Dear colleague,

How does the force-matched bond of three-site n-hexane respond when you change the temperature, the underlying springs or the basis?

**Principle.** Take classical canonical averages, sites $R=Mr$ at the mass centres of disjoint atom groups, and total atomic forces $f$ on those groups. Define $W=-k_BT\ln p(R)$, with $p$ the site distribution. Translating each group rigidly gives $\langle f|R\rangle=-\nabla W$. Hence $f+\nabla W$ is orthogonal to functions of $R$, and

$$\chi^2[F]\equiv\langle|f-F(Mr)|^2\rangle=\chi^2[-\nabla W]+\langle|F+\nabla W|^2\rangle .$$

The best $F$ is therefore the projection of the mean force $-\nabla W$ on the basis. Integration by parts, with vanishing boundary terms, gives the normal equation $\langle g\cdot F\rangle=-k_BT\langle\nabla\cdot g\rangle$ for each basis field $g$.

Let site $J$ exert on $I$ the central force $\phi_\alpha(R_{IJ})e_{IJ}$, with $\alpha$ the pair class and $e_{IJ}$ the unit vector from $J$ to $I$. Choosing $g_I=\sum_J\delta(R_{IJ}-x)e_{IJ}$ within one class yields the Yvon–Born–Green equation for the pair mean force:

$$k_BT\frac{d}{dx}\ln\frac{P_\alpha(x)}{x^2}=\phi_\alpha(x)+\sum_\beta\int_0^\infty\frac{Q_{\alpha\beta}(x,y)}{P_\alpha(x)}\phi_\beta(y)\,dy .$$

Here $P_\alpha=\langle\sum\delta(R_{IJ}-x)\rangle$ and $Q_{\alpha\beta}=\langle\sum e_{IJ}\cdot e_{IL}\,\delta(R_{IJ}-x)\delta(R_{IL}-y)\rangle$, summed over ordered distinct sites with $IJ\in\alpha$, $IL\in\beta$.

**Model.** Assume an isolated chain of six equal united atoms, two per site, with harmonic bonds $d_1,\dots,d_5$ of zero rest length. Their stiffness is $\kappa$ within sites and $k$ between them. The site bonds $a=d_2+(d_1+d_3)/2$ and $b=d_4+(d_3+d_5)/2$ are Gaussian, with variance and covariance per Cartesian component

$$s=k_BT\left(\frac1k+\frac1{2\kappa}\right),\qquad t=\frac{k_BT}{4\kappa}.$$

Start from $k=\kappa$ and fit bonded forces alone, with stiffness $K$.

**Reasoning.**

1. Doubling $T$ scales displacements and forces by $\sqrt2$: $K$ stays and $\chi^2$ doubles.
2. Doubling $\kappa$ reduces a compliance in series with $k$: $K$ rises less than twofold. Less hidden motion lowers $\chi^2$.
3. Doubling $k$ raises $K$ more, since $k$ supplies most of $s$. It amounts to doubling both springs, which doubles $\chi^2$, then halving $\kappa$: $\chi^2$ more than doubles.
4. Admitting an end-to-end force cannot raise $\chi^2$. Positive $t$ favours extension, so the ends repel, and $K$ compensates by rising a fraction of order $t/s$.

**Calculation.** Try $\phi=-Kx$. Since $\langle b|a\rangle=(t/s)a$, and the three-body term acts at one of each bond's two ends, the Yvon–Born–Green equation becomes $-k_BTx/s=-Kx+Ktx/(2s)$. It holds at every $x$ with

$$K=\frac{k_BT}{s-t/2}=\left(\frac1k+\frac3{8\kappa}\right)^{-1}.$$

Up to a constant,

$$W=k_BT\,\frac{s(a^2+b^2)-2t\,a\cdot b}{2(s^2-t^2)},$$

which is pairwise because $2a\cdot b=|a+b|^2-a^2-b^2$. Adding an end-to-end spring $K'$ therefore recovers the mean force itself:

$$K=\frac{k_BT}{s-t},\qquad K'=-\frac{k_BT\,t}{s^2-t^2}.$$

The mapped force $f=k(d_2,\,d_4-d_2,\,-d_4)$ has $\langle|f|^2\rangle=12k_BTk$. At either optimum $\langle|F|^2\rangle=\langle f\cdot F\rangle=-k_BT\langle\nabla\cdot F\rangle$, so

$$\chi^2=12k_BT\,(k-K-K'/2),$$

with $K'=0$ for the bonded basis.

Compared with the bonded fit, the fit with an end-to-end spring gives a stiffer bond at every $\kappa/k$, compensating for the repulsive $K'<0$. The plot shows $K/k$ and $K'/k$, which depend on $\kappa/k$ alone and not on $T$. As the springs within sites become rigid, $K'$ vanishes and both fits approach $K=k$.

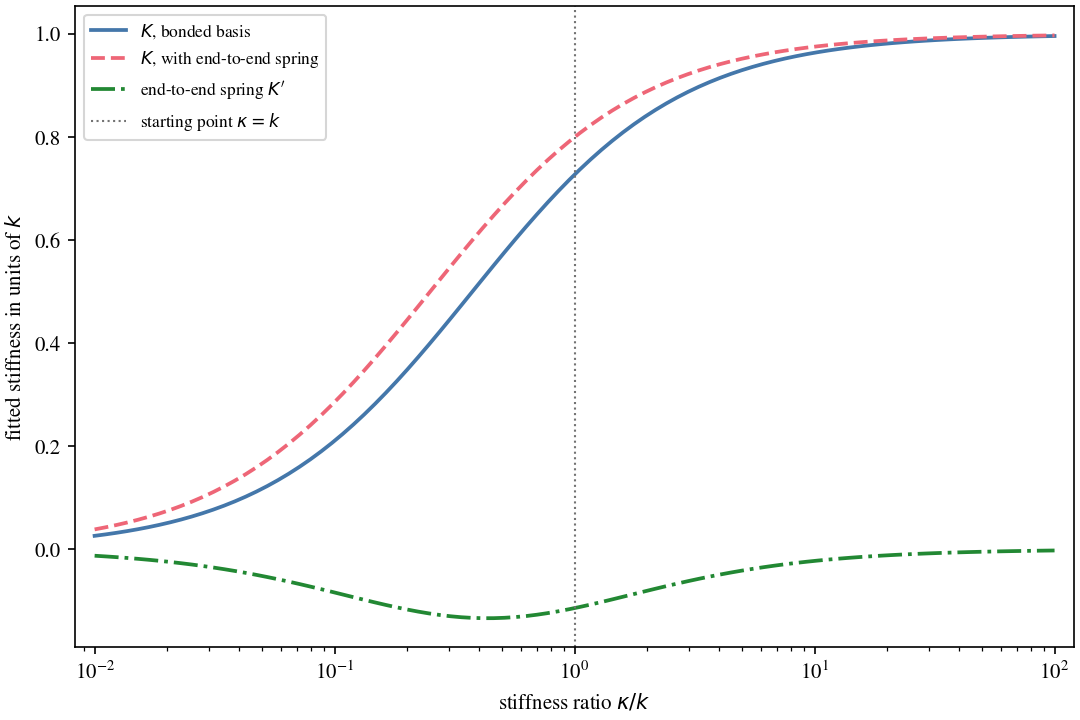

At 300 K and an assumed $k=\kappa=$ 0.5 N/m, the model starts from $K_0=$ 0.364 N/m and $\chi_0^2=$ 6.78 × 10⁻²¹ N². All four predictions hold:

| Change | $K/K_0$ | $\chi^2/\chi_0^2$ |
|---|---|---|
| $T$ doubled | 1.00 | 2.00 |
| $\kappa$ doubled | 1.16 | 0.58 |
| $k$ doubled | 1.57 | 3.14 |
| End-to-end force admitted | 1.10 | 0.94 |

The last row reaches the floor $\chi^2[-\nabla W]$: with this mapping, 94% of your starting residual survives any choice of basis.